## Problem

Two phosphorus nuclei in silicon form a cluster that binds one electron. The electron starts in its lower spin state. Show that a resonant $2\pi$ rotation of the electron, conditioned on one nuclear configuration, gives a controlled-Z (CZ) gate on the nuclei up to local phases. For a configuration detuned by $\delta$, find the peak electron flip probability and the residual phase. Evaluate the results for a model cluster with both hyperfine couplings above 100 MHz.

## Premises and conventions

All frequencies in the derivation are angular. The electron spin operators are $S_k=\sigma_k/2$, with states $|\uparrow\rangle,|\downarrow\rangle$. Nucleus $j$ has spin 1/2. The nuclear basis state $|ab\rangle$, with $a,b\in\{0,1\}$, has $I_{1z}=\tfrac12-a$ and $I_{2z}=\tfrac12-b$, so 0 means up and 1 means down. The Hamiltonian during the pulse is taken to be

$$\frac{H}{\hbar}=\omega_e S_z+\nu_1I_{1z}+\nu_2I_{2z}+A_1S_zI_{1z}+A_2S_zI_{2z}+\Omega\,(S_x\cos\omega t+S_y\sin\omega t).$$

Here $\omega_e>0$, $A_1,A_2>0$, $\Omega>0$, and $\nu_j$ are signed nuclear Zeeman frequencies. The premises contained in this form are:

- the hyperfine coupling is secular, without electron–nuclear flip-flops;
- the drive is circularly polarised and acts on the electron alone;
- the nuclei have no direct mutual coupling, and there is no decoherence.

The pulse is rectangular, with duration $T=2\pi/\Omega$.

## Solution

### (a) Separation into four electron problems

Both $I_{1z}$ and $I_{2z}$ commute with $H$. Each configuration $|ab\rangle$ is therefore conserved, and within it the electron has the frequency

$$\omega_{ab}=\omega_e+A_1(\tfrac12-a)+A_2(\tfrac12-b).$$

The nuclear Zeeman terms contribute the number $\varepsilon_{ab}=\nu_1(\tfrac12-a)+\nu_2(\tfrac12-b)$.

Write the electron state as $|\psi\rangle=R|\tilde\psi\rangle$ with $R=e^{-i\omega tS_z}$. Since $RS_xR^\dagger=S_x\cos\omega t+S_y\sin\omega t$, the drive becomes $\Omega S_x$ in the new frame. The time derivative of $R$ contributes $-\omega S_z$. Hence

$$\frac{\tilde H_{ab}}{\hbar}=\varepsilon_{ab}+\delta_{ab}S_z+\Omega S_x,\qquad \delta_{ab}=\omega_{ab}-\omega .$$

Tune the drive to configuration $|11\rangle$, so that $\omega=\omega_e-(A_1+A_2)/2$. Then

$$\delta_{ab}=A_1(1-a)+A_2(1-b),$$

which gives $\delta_{11}=0$, $\delta_{01}=A_1$, $\delta_{10}=A_2$ and $\delta_{00}=A_1+A_2$. The three other configurations are detuned even if $A_1=A_2$.

### (b) Electron rotation and flip probability

Let $W=\sqrt{\Omega^2+\delta^2}$. The Pauli matrices anticommute and square to one, so $(\delta\sigma_z+\Omega\sigma_x)^2=W^2$. Separating even and odd powers in the exponential series gives

$$U_\delta(t)=\cos\frac{Wt}{2}-i\,\frac{\delta\sigma_z+\Omega\sigma_x}{W}\sin\frac{Wt}{2}.$$

For an electron starting in $|\downarrow\rangle$, the flip probability is

$$P_\delta(t)=|\langle\uparrow|U_\delta|\downarrow\rangle|^2=\frac{\Omega^2}{\Omega^2+\delta^2}\sin^2\frac{Wt}{2}.$$

The sine squared first reaches 1 at $t=\pi/W$. Because $W\ge\Omega$, this time lies within the pulse. The peak is therefore

$$\boxed{P_{\rm peak}=\frac{\Omega^2}{\Omega^2+\delta^2}.}$$

The amplitude for remaining in $|\downarrow\rangle$ is

$$c_\delta(t)=\cos\frac{Wt}{2}+i\,\frac{\delta}{W}\sin\frac{Wt}{2}.$$

On resonance, $W=\Omega$ and $WT/2=\pi$, so $U_0(T)=-1$. The electron returns to its initial state, and configuration $|11\rangle$ acquires a minus sign.

### (c) Residual phase of a detuned configuration

Without the drive, the same interval would give $|\downarrow\rangle$ the factor $e^{i\delta T/2}$. The effect of the drive is isolated by

$$r_\delta=e^{-i\delta T/2}c_\delta(T),\qquad \varphi(\delta)=\arg r_\delta .$$

Take $\delta>0$ first and set $x=\Omega/\delta$. Then $\delta T/2=\pi/x$ and $\theta\equiv WT/2=(\pi/x)\sqrt{1+x^2}$. Their difference is

$$\eta=\theta-\frac{\pi}{x}=\frac{\pi x}{1+\sqrt{1+x^2}}=\frac{\pi x}{2}+O(x^3).$$

Inserting $\cos\theta=e^{i\theta}-i\sin\theta$ into $c_\delta(T)$ gives

$$r_\delta=e^{i\eta}-i\,e^{-i\pi/x}\left(1-\frac{1}{\sqrt{1+x^2}}\right)\sin\theta .$$

The bracket is at most $x^2/2$, so the second term changes the argument at order $x^2$. Thus $\varphi=\pi x/2+O(x^2)$. Reversing the sign of $\delta$ replaces $r_\delta$ by its complex conjugate, which makes $\varphi$ odd in $\delta$. For $\Omega\ll|\delta|$,

$$\boxed{\varphi(\delta)\simeq\frac{\pi\Omega}{2\delta},\qquad |\varphi|\simeq\frac{\pi\Omega}{2|\delta|}.}$$

The ratio $\Omega/\delta$ is the horizontal variable in the plot of the residual phase $\varphi$, for $\delta>0$ and with the pulse duration always set to $T=2\pi/\Omega$. At small ratios the full result merges with the leading-order line. At larger ratios it departs from the line in a wavy manner, and at $\Omega=\delta$ it lies clearly below.

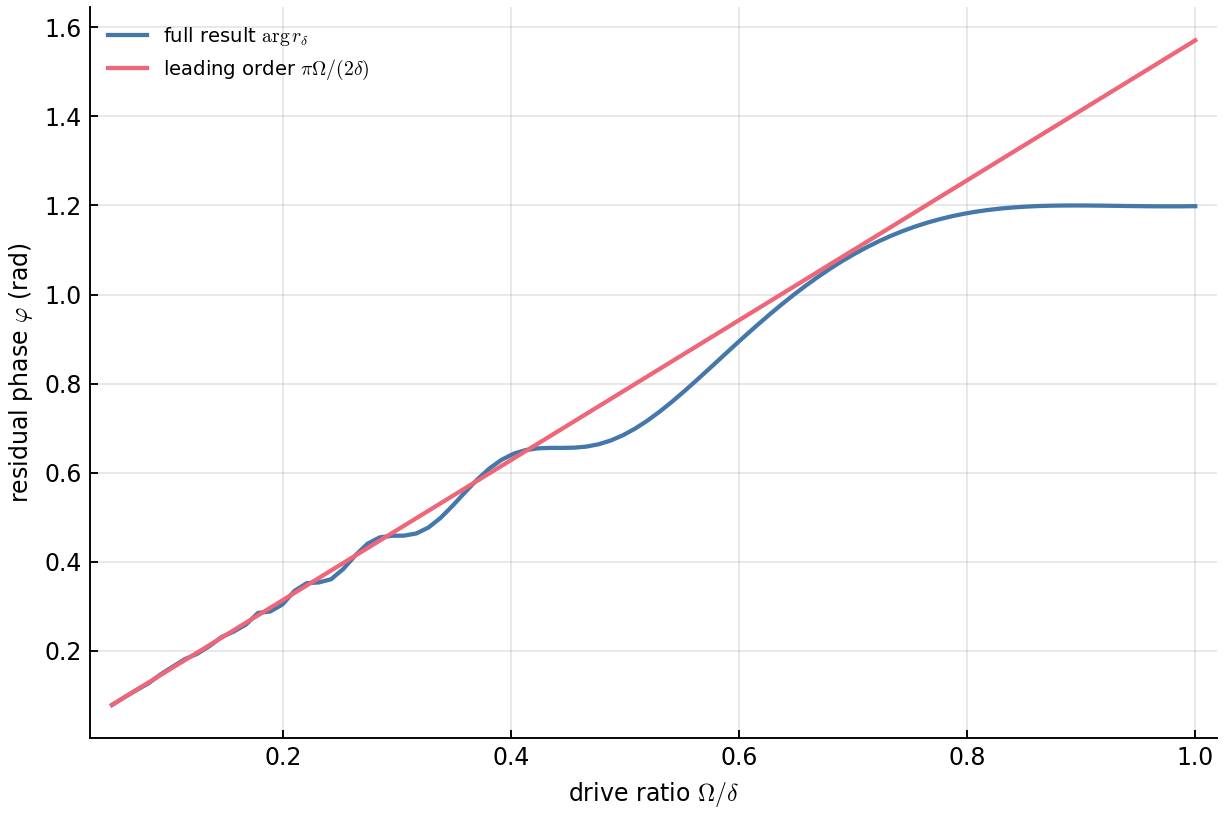

### (d) The nuclear gate

Let the nuclei start in a superposition $\sum_{ab}C_{ab}|ab\rangle$ with the electron in $|\downarrow\rangle$. By linearity, the part of the final state with the electron in $|\downarrow\rangle$ is $\sum_{ab}C_{ab}K_{ab}|ab\rangle$, where, up to a common phase from $R$,

$$K_{ab}=e^{-i\varepsilon_{ab}T}\,e^{i\delta_{ab}T/2}\,r_{ab},\qquad r_{11}=-1 .$$

Let $\alpha_{ab}$ be the phase of $K_{ab}$. Any four such phases can be written as

$$\alpha_{ab}=\alpha_{00}+a(\alpha_{10}-\alpha_{00})+b(\alpha_{01}-\alpha_{00})+ab\,\chi,$$

$$\chi=\alpha_{11}-\alpha_{10}-\alpha_{01}+\alpha_{00}.$$

The first term is a global phase, and the next two are phase rotations of the individual nuclei. The last term is the controlled phase, and $\chi=\pi$ is CZ.

Both $\varepsilon_{ab}$ and $\delta_{ab}$ are sums of a constant, a term in $a$ and a term in $b$. They therefore cancel from $\chi$. In the limit $\Omega/A_j\to0$, the flip probabilities vanish and $r_{00},r_{01},r_{10}\to1$. With $P(\lambda)=\mathrm{diag}(1,e^{i\lambda})$, the gate approaches, up to a global phase,

$$\boxed{K\to\left[P(\lambda_1)\otimes P(\lambda_2)\right]\mathrm{diag}(1,1,1,-1),\qquad \lambda_j=\left(\nu_j-\frac{A_j}{2}\right)T.}$$

Undoing the two known local phases leaves CZ.

At finite $\Omega/A_j$, the residual phases leave a controlled-phase error:

$$\chi-\pi=\varphi(A_1+A_2)-\varphi(A_1)-\varphi(A_2)\simeq-\frac{\pi\Omega}{2}\left(\frac1{A_1}+\frac1{A_2}-\frac1{A_1+A_2}\right).$$

The bracket is positive because $1/A_1>1/(A_1+A_2)$. Local phase rotations leave $\chi$ unchanged, so they cannot remove this error. In addition, each detuned configuration ends with the electron flipped with probability $P_\delta(T)$, and $|K_{ab}|^2=1-P_\delta(T)$.

### (e) Numerical illustration

For the model two-phosphorus cluster, assume $A_1/2\pi=$ 125 MHz, $A_2/2\pi=$ 110 MHz and $\Omega/2\pi=$ 0.8 MHz. The pulse lasts $T=$ 1250 ns. The formulas of parts (b) and (c) give:

| Configuration | $\delta/2\pi$ (MHz) | $P_{\rm peak}$ | $P_\delta(T)$ | $\varphi=\arg r_\delta$ (rad) | $\pi\Omega/(2\delta)$ (rad) |
|---|---|---|---|---|---|
| $\lvert01\rangle$ | 125 | 4.10 × 10⁻⁵ | 2.09 × 10⁻⁵ | 0.01004 | 0.01005 |
| $\lvert10\rangle$ | 110 | 5.29 × 10⁻⁵ | 5.29 × 10⁻⁵ | 0.01142 | 0.01142 |
| $\lvert00\rangle$ | 235 | 1.16 × 10⁻⁵ | 5.73 × 10⁻⁶ | 0.005350 | 0.005347 |

Configuration $|11\rangle$ is resonant and acquires the phase $\pi$. Combining the four phases gives a controlled phase that falls short of $\pi$ by 0.01612 rad, or 0.923 degrees. The leading-order formula gives a shortfall of 0.01613 rad.

For these assumed parameters, the closed electron rotation therefore implements CZ up to local phases, with the stated controlled-phase error and final flip probabilities.